# STM-EPR line shape from magnetoresistive and homodyne detection

I want the time-averaged tunnel current through a single driven spin as a function of the drive frequency. This is the line shape of electron paramagnetic resonance in a scanning tunnelling microscope (STM-EPR). I build it in six problems and apply it in a seventh to a model of hydrogenated Ti on MgO.

## Premises and conventions

The adsorbate carries a spin 1/2 with dimensionless operator $\hat{\mathbf S}$ and expectation value $\mathbf S$, and $e>0$ is the elementary charge. The $z$ axis points along the total static field $B_0$, which includes the static field of the tip. With an isotropic $g>0$, the static Hamiltonian and the thermal value $w_0$ of $S_z$ at temperature $T$ are

$$\hat H_0=\hbar\omega_0\hat S_z,\qquad \hbar\omega_0=g\mu_BB_0,\qquad w_0=-\tfrac12\tanh\frac{\hbar\omega_0}{2k_BT}.\tag{1}$$

The $x$ axis lies along the transverse part of the oscillating field that drives the spin. The tip magnetisation has the fixed direction $\mathbf m=(\sin\theta\cos\chi,\ \sin\theta\sin\chi,\ \cos\theta)$. I take the potential of the sample relative to the tip, and the junction conductance, to be

$$V(t)=V_{dc}+V_{rf}\cos\omega t,\qquad G(t)=G_0\,[1+a\,\mathbf S(t)\cdot\mathbf m],\tag{2}$$

with $0<V_{rf}<V_{dc}$. The current is $I(t)=G(t)V(t)$. Both $G_0$ and the magnetoresistive coefficient $a$ are constant in time and independent of bias. Since $|\mathbf S|\le 1/2$, the condition $|a|<2$ keeps $G$ positive. I write $I_0=G_0V_{dc}$, $f=\omega/2\pi$ and $f_0=\omega_0/2\pi$, and I define the detuning as $\Delta=\omega-\omega_0$.

## Problem 1. From voltage to Rabi frequency

*The junction is a planar capacitor with a vacuum gap $d$ in series with an insulating film of thickness $d_f$ and dielectric constant $\varepsilon_r$. The adsorbate is a charge $Q>0$ that sits in the vacuum field, is bound by a spring constant $k$, and follows the force without delay. At a displacement $\zeta$ towards the tip it feels the tip field $B_te^{\zeta/\ell}\,\mathbf m$, where $B_t>0$ and $0<\theta<\pi/2$. Find the drive Hamiltonian for $|\zeta|\ll\ell$.*

**Solution.** The normal electric displacement is continuous at the film surface, so a field $E$ in the gap implies $E/\varepsilon_r$ in the film. Adding the two voltage drops gives

$$E=\frac{V}{d_{\rm eff}},\qquad d_{\rm eff}=d+\frac{d_f}{\varepsilon_r}.$$

I measure $\zeta$ from the rest position at the bias $V_{dc}$, so that the static displacement is already contained in $B_t$ and $B_0$. The balance of forces then gives $\zeta=\zeta_1\cos\omega t$ with $\zeta_1=QV_{rf}/(kd_{\rm eff})$.

To first order in $\zeta/\ell$, the tip field acquires the oscillating part $(B_t\zeta_1/\ell)\,\mathbf m\cos\omega t$. Its transverse part is parallel to that of $\mathbf m$, so $\chi=0$ for this drive. The Zeeman energy in the oscillating field is

$$\hat H_1=2\hbar\Omega\cos\omega t\,\bigl(\hat S_x+\cot\theta\,\hat S_z\bigr),$$

$$\Omega=\kappa V_{rf},\qquad \kappa=\frac{g\mu_BB_tQ\sin\theta}{2\hbar\,\ell\,k\,d_{\rm eff}}.\tag{3}$$

The angular Rabi frequency $\Omega$ is linear in $V_{rf}$ because the displacement is linear in the voltage and the field is linearised in the displacement.

## Problem 2. The driven steady state

*Allow the drive a phase $\alpha$ relative to the voltage, so that $\cos\omega t$ in $\hat H_1$ becomes $\cos\Phi$ with $\Phi=\omega t+\alpha$. Let the spin obey the Bloch equations, with $S_z$ relaxing to $w_0$ in a time $T_1$ and the transverse components decaying in a time $T_2$. Find the steady state when $\Omega$, $\Omega|\cot\theta|$, $|\Delta|$, $1/T_1$ and $1/T_2$ are all much smaller than $\omega$.*

**Solution.** For a Hamiltonian $\hbar\,\mathbf b\cdot\hat{\mathbf S}$, the spin commutation relations turn the Heisenberg equation into $\dot{\mathbf S}=\mathbf b\times\mathbf S$. I pass to the frame that rotates with the drive by setting

$$S_x+iS_y=(u+iv)\,e^{i\Phi},\qquad S_z=w.$$

The rotation subtracts $\omega$ from $b_z$, and the transverse drive becomes $2\Omega\cos\Phi\,e^{-i\Phi}=\Omega\,(1+e^{-2i\Phi})$. Under the stated inequalities I make the rotating-wave approximation, which replaces $\mathbf b$ in this frame by its average over a cycle. The term in $e^{-2i\Phi}$ and the longitudinal modulation both average to zero, which leaves $\mathbf b=(\Omega,0,-\Delta)$. With relaxation added,

$$\dot u=\Delta v-\frac{u}{T_2},\qquad \dot v=-\Delta u-\Omega w-\frac{v}{T_2},\qquad \dot w=\Omega v-\frac{w-w_0}{T_1}.\tag{4}$$

I set the derivatives to zero and introduce the abbreviations

$$\delta=\Delta T_2,\qquad s=\Omega^2T_1T_2,\qquad L=1+\delta^2+s.$$

The first equation gives $u=\delta v$. The second then gives $v=-\Omega T_2w/(1+\delta^2)$. The third becomes $w-w_0=-sw/(1+\delta^2)$, so $w=w_0(1+\delta^2)/L$. Substituting back,

$$u=-w_0\frac{\Omega T_2\,\delta}{L},\qquad v=-w_0\frac{\Omega T_2}{L},\qquad w-w_0=-w_0\frac{s}{L}.\tag{5}$$

A deviation $(u',v',w')$ from this state obeys the homogeneous part of (4). The precession terms conserve its length, so its squared length changes at the rate $-2(u'^2+v'^2)/T_2-2w'^2/T_1$. This rate is negative for any nonzero deviation, and every initial state therefore relaxes to (5).

## Problem 3. The averaged current

*Average $I=GV$ over one drive period for arbitrary $\alpha$ and $\chi$, and isolate the part that is caused by the drive.*

**Solution.** In the laboratory frame, the projection of the spin on the tip direction is

$$\mathbf S\cdot\mathbf m=w\cos\theta+\sin\theta\,\bigl[u\cos(\omega t+\psi)-v\sin(\omega t+\psi)\bigr],\qquad \psi=\alpha-\chi.$$

Both $G$ and $V$ thus consist of a constant and a part oscillating at $\omega$. The product of a constant with an oscillating part averages to zero. The product of the two oscillating parts survives, because the averages of $\cos(\omega t+\psi)\cos\omega t$ and $\sin(\omega t+\psi)\cos\omega t$ are $\tfrac12\cos\psi$ and $\tfrac12\sin\psi$. Hence

$$\bar I=G_0V_{dc}\,(1+aw\cos\theta)+\tfrac12G_0aV_{rf}\sin\theta\,(u\cos\psi-v\sin\psi).$$

The signal $I_{\rm sig}$ is $\bar I$ minus its value at $\Omega=0$, which is $I_0(1+aw_0\cos\theta)$. I define the detection phase as

$$\phi=\alpha-\chi-\frac{\pi}{2},$$

so that $u\cos\psi-v\sin\psi=-u\sin\phi-v\cos\phi$. Inserting (5) gives the line shape:

$$\boxed{I_{\rm sig}=G_0aw_0\left[-V_{dc}\cos\theta\,\frac{\Omega^2T_1T_2}{L}+\frac{V_{rf}}{2}\sin\theta\,\frac{\Omega T_2\,(\cos\phi+\Delta T_2\sin\phi)}{L}\right]}\tag{6}$$

with $L=1+(\Delta T_2)^2+\Omega^2T_1T_2$.

The first term is the magnetoresistive signal $G_0aV_{dc}\cos\theta\,(w-w_0)$, in which the steady bias reads the change of $S_z$. It is even in $\Delta$. The second term is the homodyne signal: the precessing spin modulates the conductance at $\omega$, and this modulation rectifies the rf voltage. Its $\cos\phi$ part is even in $\Delta$ and its $\sin\phi$ part is odd.

The magnetoresistive term needs a component of $\mathbf m$ along the static field, and the homodyne term needs a component across it. The drive of Problem 1 has $\alpha=\chi=0$ and therefore $\phi=-\pi/2$, which makes its homodyne signal purely odd in $\Delta$.

## Problem 4. The Fano form

*Show that (6) is a Fano profile with its background subtracted. Locate the extrema.*

**Solution.** I absorb the saturation into a width $\Gamma$ and a reduced detuning $\eta$:

$$\Gamma=\frac{\sqrt{1+s}}{\pi T_2},\qquad \eta=\frac{\delta}{\sqrt{1+s}}=\frac{2(f-f_0)}{\Gamma}.\tag{7}$$

Then $L=(1+s)(1+\eta^2)$, so $\Gamma$ is the full width at half maximum of $1/L$ in ordinary frequency. Equation (6) becomes

$$I_{\rm sig}=\frac{A_s+A_a\eta}{1+\eta^2},\tag{8}$$

with the symmetric and antisymmetric amplitudes

$$A_s=\frac{G_0aw_0}{1+s}\Bigl[-V_{dc}\,s\cos\theta+\tfrac12V_{rf}\,\Omega T_2\sin\theta\cos\phi\Bigr],$$

$$A_a=\frac{G_0aw_0\,V_{rf}\,\Omega T_2\sin\theta\sin\phi}{2\sqrt{1+s}}.$$

For $A_a=0$ the line is a Lorentzian. When both amplitudes are nonzero, I compare (8) with

$$I_{\rm sig}=C\left[\frac{(q+\eta)^2}{1+\eta^2}-1\right]=C\,\frac{q^2-1+2q\eta}{1+\eta^2}.\tag{9}$$

The two forms agree if $A_s=C(q^2-1)$ and $A_a=2Cq$. With the asymmetry ratio $r=A_a/A_s$, these conditions give $rq^2-2q-r=0$. The two roots have the product $-1$ and describe the same curve. I choose the one with $|q|>1$:

$$q=\frac{1+\sqrt{1+r^2}}{r},\qquad C=\frac{A_a}{2q}.\tag{10}$$

The derivative of (9) with respect to $\eta$ is $2C(q+\eta)(1-q\eta)/(1+\eta^2)^2$. The main extremum therefore lies at $\eta=1/q$ and has the value $Cq^2$. A weaker extremum of opposite sign lies at $\eta=-q$ and has the value $-C$. In frequency, the two positions are

$$f_{\rm main}=f_0+\frac{\Gamma}{2q},\qquad f_{\rm weak}=f_0-\frac{q\,\Gamma}{2}.\tag{11}$$

The main extremum of an asymmetric line is thus displaced from the Larmor frequency by the fraction $1/(2q)$ of the width.

## Problem 5. Dephasing by the current

*Let electrons cross the junction as a Poisson process with the constant rate $I_0/e$, set by the spin-independent part of the mean current. With probability $P$, each electron rotates the spin about $z$ by a uniformly random angle. These events leave $S_z$ unchanged, and I take $T_1$ and $w_0$ to be independent of the current. All other transverse decay is independent of these events and has the time constant $T_{2,0}\le 2T_1$. Find $T_2$, the width and the magnetoresistive amplitude as functions of $I_0$.*

**Solution.** A uniformly random rotation makes the mean of $S_x+iS_y$ vanish. On average, one electron therefore multiplies the transverse spin by $1-P$. In a time $t$ the number $n$ of electrons has the Poisson mean $\bar n=I_0t/e$, and the surviving fraction is

$$\sum_{n=0}^{\infty}\frac{\bar n^{\,n}\exp(-\bar n)}{n!}\,(1-P)^n=\exp(-P\bar n)=\exp\!\left(-\frac{PI_0t}{e}\right).$$

This decay is exponential, so it fits into the Bloch equations (4). Independent decay factors multiply, and their rates add:

$$\frac1{T_2}=\frac1{T_{2,0}}+\frac{PI_0}{e}.\tag{12}$$

Squaring (7) and using $\Omega=\kappa V_{rf}$ gives

$$\pi^2\Gamma^2=\frac1{T_2^2}+\frac{\kappa^2T_1}{T_2}\,V_{rf}^2.\tag{13}$$

In the limit of weak drive, $\Gamma=1/(\pi T_2)$ is a straight line in $I_0$ with slope $P/(\pi e)$.

The magnetoresistive term of (6) at $\Delta=0$ is $A_{\rm mr}=-aw_0I_0\cos\theta\,s/(1+s)$. I write $s/(1+s)=\Omega^2T_1/(1/T_2+\Omega^2T_1)$ and insert (12):

$$A_{\rm mr}=A_\infty\frac{I_0}{I_0+I_*},\qquad A_\infty=-aw_0\cos\theta\,\frac{e\,\Omega^2T_1}{P},\qquad I_*=\frac eP\left(\frac1{T_{2,0}}+\Omega^2T_1\right).\tag{14}$$

With the other parameters held fixed, this amplitude grows linearly for $I_0\ll I_*$ and reaches half of its bound $A_\infty$ at $I_0=I_*$. The bound arises because the current that reads the spin also shortens $T_2$ and so lowers $s$.

## Problem 6. Dependence on the rf amplitude

*For the drive of Problem 1, find how the line changes with $V_{rf}$ at fixed $V_{dc}$ and $I_0$. Show that a series of such lines determines $T_2$, $\kappa$ and $T_1$ when $\theta$ is known.*

**Solution.** I set $\phi=-\pi/2$ and $\Omega=\kappa V_{rf}$ in (6):

$$I_{\rm sig}=-aw_0G_0\,\kappa T_2V_{rf}^2\;\frac{\kappa T_1V_{dc}\cos\theta+\tfrac12\Delta T_2\sin\theta}{L}.\tag{15}$$

The symmetric amplitude is now $A_s=A_{\rm mr}$, and the antisymmetric amplitude is the whole homodyne contribution. The saturation parameter and the asymmetry ratio are

$$s=\frac{V_{rf}^2}{V_s^2},\qquad V_s=\frac1{\kappa\sqrt{T_1T_2}},\qquad r=\frac{\tan\theta}{2\kappa T_1V_{dc}}\sqrt{1+s}.\tag{16}$$

For $V_{rf}\ll V_s$, both amplitudes are proportional to $V_{rf}^2$. The magnetoresistive term takes both powers from $\Omega^2$, while the homodyne term takes one from $\Omega$ and one from the voltage that it rectifies. The asymmetry therefore persists at weak drive, where it tends to $r_0=\tan\theta/(2\kappa T_1V_{dc})$.

For $V_{rf}\gg V_s$, the symmetric amplitude saturates at $-aw_0I_0\cos\theta$. The antisymmetric amplitude approaches $-\tfrac12aw_0G_0V_{rf}\sin\theta\sqrt{T_2/T_1}$ and keeps growing linearly. By (16), $r$ is positive and rises with $V_{rf}$, so by (10) $q$ falls and the line becomes more asymmetric.

The numerator of (15) vanishes at the detuning

$$\Delta_0=-2\kappa V_{dc}\cot\theta\;\frac{T_1}{T_2}.\tag{17}$$

This expression does not contain $V_{rf}$, so all lines of the series cross zero at the same frequency.

By (13), $\pi^2\Gamma^2$ is a straight line in $V_{rf}^2$. Its intercept gives $T_2$, and its slope then gives $\kappa^2T_1$. The zero crossing (17) supplies $\kappa T_1$ when $\theta$ is known. The ratio of these two products is $\kappa$, and $T_1$ follows from either of them.

## Problem 7. A model of hydrogenated Ti on an oxygen site of MgO

*Take a total static field of 0.7 T, a temperature of 1 K, a bias of 50 mV and a current $I_0$ of 10 pA. Find the line for rf amplitudes of 2, 10 and 40 mV.*

*Represent the adsorbate by an assumed spin 1/2 with the drive of Problem 1 and the dephasing of Problem 5. For the film, use the compiled room-temperature static dielectric constant of bulk MgO, 9.8 (Hong 2013), and assume that it holds at the working temperature and frequency. All parameters in the following table are assumed, so the results belong to the model and not to the real adsorbate.*

| Assumed parameter | Value |
|---|---|
| $g$ factor | 2 |
| Vacuum gap $d$ | 0.5 nm |
| Film thickness $d_f$ | 0.4 nm |
| Charge $Q/e$ | 1 |
| Spring constant $k$ | 20 N/m |
| Tip field $B_t$ | 50 mT |
| Decay length $\ell$ | 0.04 nm |
| Tip orientation $\cos\theta$ | 0.5 |
| Magnetoresistive coefficient $a$ | 0.4 |
| Longitudinal time $T_1$ | 100 ns |
| Transverse time without current $T_{2,0}$ | 150 ns |
| Dephasing probability $P$ | 0.3 |

**Solution.** From (1), the Larmor frequency $f_0$ is 19.6 GHz and the thermal spin $w_0$ is −0.219. The conductance $G_0=I_0/V_{dc}$ is 0.200 nS.

The effective gap is 0.541 nm. Equation (3) then gives 0.224 MHz/mV for $\kappa/2\pi$.

Equation (12) gives a $T_2$ of 39.4 ns, with the current supplying 74 percent of the dephasing rate. The weak-drive width is 8.08 MHz, and it grows with current by 0.596 MHz/pA. From (16), the saturation voltage $V_s$ is 11.3 mV and the weak-drive asymmetry $r_0$ is 0.123.

Next I check the premises at the largest rf amplitude, which lies below $V_{dc}$. The displacement $\zeta_1$ is 0.593 pm, so $\zeta_1/\ell$ is 0.015. The ratios $\Omega/\omega_0$ and $1/(\omega_0T_2)$ are 4.6 × 10⁻⁴ and 2.1 × 10⁻⁴. Because $\cot\theta<1$ and $T_1>T_2$ here, the other two rates of Problem 2 are smaller still. The assumed times also satisfy $T_{2,0}\le2T_1$.

Equations (7) to (11) now give the three lines:

| $V_{rf}$ (mV) | 2 | 10 | 40 |
|---|---|---|---|
| $\Omega/2\pi$ (MHz) | 0.449 | 2.24 | 8.98 |
| $s$ | 0.0313 | 0.783 | 12.5 |
| $\Gamma$ (MHz) | 8.21 | 10.8 | 29.7 |
| $A_s$ (fA) | 13.3 | 193 | 406 |
| $A_a$ (fA) | 1.66 | 31.6 | 183 |
| $q$ | 16.1 | 12.3 | 4.64 |
| $f_{\rm main}-f_0$ (MHz) | 0.255 | 0.440 | 3.20 |
| Maximum $Cq^2$ (fA) | 13.4 | 194 | 426 |
| $f_{\rm weak}-f_0$ (MHz) | −66.1 | −66.2 | −69.0 |
| Minimum $-C$ (fA) | −0.0516 | −1.29 | −19.8 |

All detunings in the table are less than one percent of $f_0$, as the rotating-wave premise requires. The main extremum is a maximum because $a\cos\theta>0$ and $w_0<0$: the drive raises $S_z$ towards zero and so raises the conductance. The homodyne term adds current above $f_0$ and removes current below it. By (17), all three lines cross zero at 32.9 MHz below $f_0$.

A small, nearly Lorentzian peak at 2 mV grows into a broad, asymmetric line at 40 mV, with a long tail above $f_0$ and a shallow negative dip below the common zero crossing. The curves show the signal (8) against $f-f_0$ for the three rf amplitudes, with $V_{dc}$ held at 50 mV and $I_0$ at 10 pA.

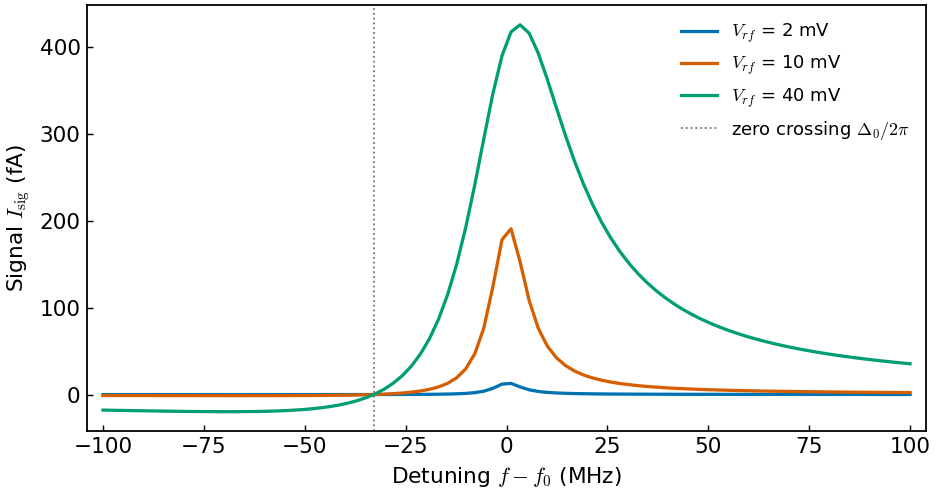

At 10 mV, equation (14) gives 14.2 pA for $I_*$ and 466 fA for $A_\infty$. The chosen current is below $I_*$, so the magnetoresistive amplitude is less than half of the bound that a larger current could approach at this Rabi frequency.

At 40 mV, the magnetoresistive amplitude has reached 93 percent of its strong-drive limit of 438 fA, and the asymmetry ratio has risen to 0.452. The model line is then a Fano profile with a $q$ of 4.64 and a width of 29.7 MHz, whose maximum lies 3.20 MHz above the Larmor frequency.